# How do specific heat, compressibility and thermopower behave when a small Fermi pocket appears or vanishes?

I am modelling how the σ-band holes of MgB₂ fill up when Al replaces Mg. At some doping the last σ pocket disappears while the other Fermi sheets stay. The density of states has a square-root edge there, so I expect a singularity in the grand potential. What power is it, what does it do to $C/T$, to $\partial n/\partial\mu$ and to the thermopower, and what does temperature do to it? How does the answer change in two dimensions, for a pocket and for a neck?

---

## Answer

For a 3D pocket the grand potential gains a term $-\tfrac{4}{15}Az^{5/2}$, where $z$ is the distance of the chemical potential from the band edge. Then $C/T$ and $\partial n/\partial\mu$ gain $z^{1/2}$, and the thermopower gains $z^{-1/2}$ if impurities scatter carriers between the large sheets and the pocket. Temperature smears all of this over $|z|\sim kT$.

### Premises and conventions

- Electrons are independent and in the normal state, in bands that do not move with $\mu$ or $T$.
- $\Omega$, $n$, $C$ and the density of states $g(E)$ are per volume, and $g$ includes both spins.
- $g=g_0+\delta g$. The large sheets give $g_0$, constant over the energies that matter. The pocket gives $\delta g\ll g_0$.
- $k$ is Boltzmann's constant and $e>0$. The thermopower $S$ is defined by $\mathcal E=S\,\nabla T$ at zero current.

Take an electron pocket first, $E=E_c+\sum_i\hbar^2k_i^2/2m_i$. The surface $E-E_c=x$ is an ellipsoid with semi-axes $\sqrt{2m_ix}/\hbar$, so it holds

$$\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}\,\frac{\sqrt{8m_1m_2m_3}\,x^{3/2}}{\hbar^3}$$

states per volume. Differentiation by $x$ gives

$$\delta g=A\sqrt{x}\quad(x>0),\qquad A=\frac{\sqrt{2m_1m_2m_3}}{\pi^2\hbar^3}.$$

### Zero temperature

Let $z=\mu-E_c$. At $T=0$ each occupied state contributes $E-\mu=x-z$ to $\Omega$. For $z>0$,

$$\delta\Omega=-A\int_0^z(z-x)\sqrt x\,dx=-A\left(\frac23-\frac25\right)z^{5/2}=-\frac{4}{15}Az^{5/2},$$

and $\delta\Omega=0$ for $z<0$. Successive derivatives give

$$\delta n=\frac23Az^{3/2},\qquad \delta\frac{\partial n}{\partial\mu}=Az^{1/2},\qquad \frac{\partial^3\delta\Omega}{\partial\mu^3}=-\frac{A}{2\sqrt z}.$$

The second derivative is continuous with a vertical tangent, and the third diverges on the side where the pocket exists. I use $\partial n/\partial\mu$ as the measure of electronic compressibility; the usual $\kappa$ is this divided by $n^2$.

### Finite temperature

Now

$$\Omega=-kT\int g(E)\ln\!\left(1+e^{(\mu-E)/kT}\right)dE.$$

Put $y=(E-\mu)/kT$ and $K(y)=1/[4\cosh^2(y/2)]$. Two derivatives by $\mu$ give

$$\frac{\partial n}{\partial\mu}=-\frac{\partial^2\Omega}{\partial\mu^2}=\int g(\mu+ykT)\,K(y)\,dy.$$

For the heat capacity, write $u=-y$ and $f=1/(1+e^{-u})$. The entropy is

$$s=-\frac{\partial\Omega}{\partial T}=k\int g\,[\ln(1+e^u)-uf]\,dE.$$

The bracket has the $u$-derivative $-uK(u)$, and $\partial u/\partial T=-u/T$. Hence

$$\frac{C_\mu}{T}=\frac{\partial s}{\partial T}=k^2\int g(\mu+ykT)\,y^2K(y)\,dy.$$

At fixed particle number, $C_n=C_\mu-T(\partial n/\partial T)_\mu^2/(\partial n/\partial\mu)_T$. A constant $g_0$ adds nothing to $(\partial n/\partial T)_\mu=k\int g\,yK\,dy$, because $yK$ is odd. The two heat capacities therefore agree to first order in $\delta g$, and I write $C$ for both.

Insert the pocket with $\eta=z/kT$ and $x=kTv$, and define

$$J_m(\eta)=\int_0^\infty\sqrt v\,(v-\eta)^mK(v-\eta)\,dv.$$

Then

$$\boxed{\;\delta\frac{\partial n}{\partial\mu}=A\sqrt{kT}\,J_0(\eta),\qquad \delta\frac CT=k^2A\sqrt{kT}\,J_2(\eta)\;}$$

The limits are:

- **Pocket well occupied, $\eta\gg1$.** $K$ decays exponentially, so expand $\sqrt{\eta+y}$ about $y=0$. With $\int K\,dy=1$ and $\int y^2K\,dy=\pi^2/3$,
$$J_0\to\sqrt\eta,\qquad J_1\to\frac{\pi^2}{6\sqrt\eta},\qquad J_2\to\frac{\pi^2}{3}\sqrt\eta .$$
 Thus $\delta(C/T)\to\frac{\pi^2}{3}k^2A\sqrt z$.
- **Pocket empty, $\eta<0$.** Since $K(y)\le e^{-y}$ for $y>0$, each $J_m$ is at most $e^{-|\eta|}\int_0^\infty\sqrt v\,(v+|\eta|)^me^{-v}dv$: the contribution is thermally activated.
- **Crossover, $|\eta|\lesssim1$.** $K$ is smooth and the integration limits do not depend on $\eta$, so every $J_m$ is smooth. At $T>0$ the singularity in $z$ is rounded over a width of order $kT$.

### Thermopower

This needs a transport premise. Let scattering be elastic, off weak short-range impurities whose matrix elements are alike for all pairs of states, within a sheet or between sheets. The golden rule gives $1/\tau(E)=w\,g(E)$ with constant $w$, and isotropic scattering makes $\tau$ the transport time as well. The conductivity per energy is

$$\sigma(E)=e^2\tau(E)\,\Phi(E),\qquad \Phi=g\langle v_x^2\rangle=\Phi_0+\delta\Phi,$$

with $\Phi_0$ constant like $g_0$. On the ellipsoid $\tfrac12m_x\langle v_x^2\rangle=x/3$, so $\delta\Phi=\frac{2A}{3m_x}x^{3/2}$. To first order,

$$\frac{\sigma(E)}{\sigma_0}=1-\frac{\delta g}{g_0}+\frac{\delta\Phi}{\Phi_0}.$$

The last term, the current carried by the pocket itself, has one more power of $x$ than the lifetime term. It drops out of the leading singularity as $z,T\to0$. Elastic transport theory gives

$$S=-\frac ke\,\frac{\int y\,\sigma(\mu+ykT)K\,dy}{\int\sigma(\mu+ykT)K\,dy},$$

and therefore

$$\boxed{\;\delta S=\frac ke\,\frac{A\sqrt{kT}}{g_0}\,J_1(\eta)\;\xrightarrow{\;z\gg kT\;}\;\frac{\pi^2k^2T}{6e}\,\frac{A}{g_0\sqrt z}\;}$$

The limit is Mott's formula $S=-\frac{\pi^2k^2T}{3e}\,\frac{d\ln\sigma}{d\mu}$ applied to $\sigma\propto1/g$. The $z^{-1/2}$ comes from the large sheets, whose carriers gain new states to scatter into. At $z=0$ the result is finite and proportional to $\sqrt{kT}$.

### A hole pocket

For $\delta g=A\sqrt{E_v-E}$ below a band top $E_v$, use $\ln(1+e^u)=u+\ln(1+e^{-u})$. The first term contributes to $\Omega$ a part linear in $\mu$ and independent of $T$, which has no second derivatives. The second term is the electron-pocket expression with

$$z=E_v-\mu.$$

So $\delta(\partial n/\partial\mu)$ and $\delta(C/T)$ keep their form. In the thermopower integral $y$ changes sign, so $\delta S$ is **minus** the boxed result.

### Two dimensions

Here $\Omega$ and $g$ are per area.

**Pocket.** The same state counting gives a step $\delta g=g_2=\sqrt{m_1m_2}/(\pi\hbar^2)$ for $x>0$, hence

$$\delta\Omega=-\tfrac12g_2z^2\quad(z>0).$$

At $T=0$, $\partial n/\partial\mu$ jumps by $g_2$; at $T>0$ the jump becomes $g_2/(1+e^{-z/kT})$.

**Neck.** At a saddle, $E-E_c=\hbar^2k_x^2/2m_1-\hbar^2k_y^2/2m_2=p^2-q^2$, with $p$ and $q$ the scaled wave-vector components. Let $r=p+q$ and $s=p-q$, so $E-E_c=rs$ and $dp\,dq=\frac12dr\,ds$. Keep $|r|,|s|<\sqrt W$; the rest of the band is smooth near $E_c$. The region $0<rs<x$ occupies two equal quadrants, with total $(p,q)$ area

$$\int_0^{\sqrt W}\min\!\left(\sqrt W,\frac xr\right)dr=x+x\ln\frac Wx .$$

Its derivative is $\ln(W/x)$, and $x<0$ follows by $r\to-r$. With the state density $\frac{2}{(2\pi)^2}\cdot\frac{2\sqrt{m_1m_2}}{\hbar^2}$ in the $(p,q)$ plane,

$$\delta g=B\ln\frac{W}{|x|},\qquad B=\frac{\sqrt{m_1m_2}}{\pi^2\hbar^2}.$$

Integrating $\partial^2\delta\Omega/\partial\mu^2=-\delta g(\mu)$ twice gives, up to terms linear in $z$,

$$\delta\Omega=\frac B2z^2\ln\frac{|z|}{W}-\frac34Bz^2 .$$

The singular part is $z^2\ln|z|$, on both sides of the transition.

### Numbers for a model of Al-doped MgB₂

Treat the last σ holes as one 3D ellipsoidal pocket with assumed masses 0.4 $m_e$ in the plane (both directions) and 3 $m_e$ along $c$. Assume a background of 0.5 states per eV and formula unit, rigid bands, and one added electron per Al atom. The lattice constants $a=$ 3.0834 Å and $c=$ 3.5213 Å are compiled values for MgB₂ at 300 K (I. Loa 2002), assumed unchanged by doping and cooling. With one formula unit per hexagonal cell, the volume is $\frac{\sqrt3}{2}a^2c=$ 29.0 Å³. Multiplying $A$ by it gives 0.137 eV$^{-3/2}$ per formula unit.

Start with $\mu$ at 40 meV below the σ-band top. There $\delta g/g_0=$ 0.0547. At $T=0$ the Al fraction that must be added to reach the transition is

$$\Delta x_{\rm Al}=g_0z+\tfrac23Az^{3/2},$$

which is 0.0207. At 50 K, where $kT=$ 4.31 meV, the pocket contributes:

| $z=E_v-\mu$ (meV) | $\delta(\partial n/\partial\mu)$ (1/eV per formula unit) | $\delta(C/T)$ (J mol⁻¹ K⁻²) | $\delta S$ (V/K) |
|---|---|---|---|
| 40 | 0.0272 | 6.30 × 10⁻⁵ | −8.57 × 10⁻⁷ |
| 0 | 0.00482 | 1.85 × 10⁻⁵ | −1.57 × 10⁻⁶ |
| −10 | 7.31 × 10⁻⁴ | 8.66 × 10⁻⁶ | −4.88 × 10⁻⁷ |

The last column is the lifetime term. In the first row Mott's limiting formula gives −8.36 × 10⁻⁷ V/K, and keeping $1/(g_0+\delta g)$ unexpanded in the transport integral gives −8.14 × 10⁻⁷ V/K. From the first row to the second, the pocket's share of $C/T$ falls while the magnitude of the lifetime term rises: in this model the lifetime term of the thermopower has a negative, thermally rounded peak near the transition.

How does temperature round the $z^{-1/2}$ singularity of the thermopower? The plot shows the lifetime term divided by temperature, $\delta S/T$, at 20, 50 and 100 K, with the masses fixed at 0.4 $m_e$ and 3 $m_e$ and the background at 0.5 states per eV and formula unit. Well inside the occupied side the curves come together, as Mott's formula requires, while near the transition cooling makes the negative peak narrower and deeper.

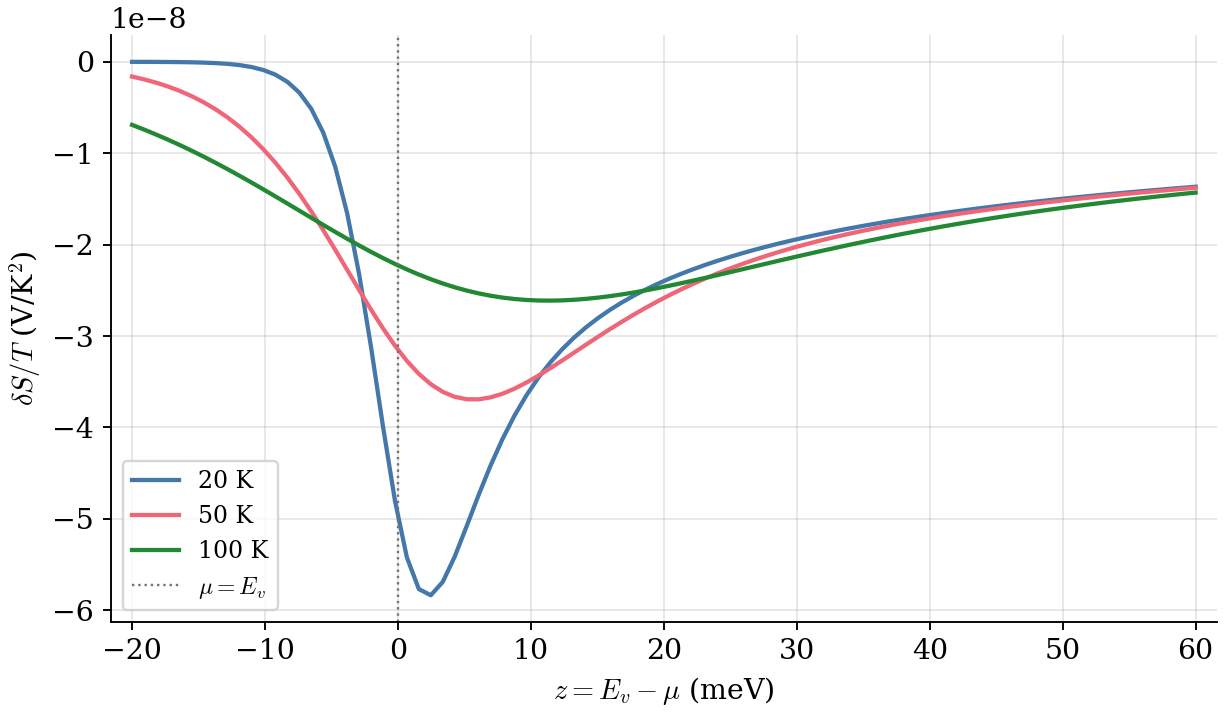

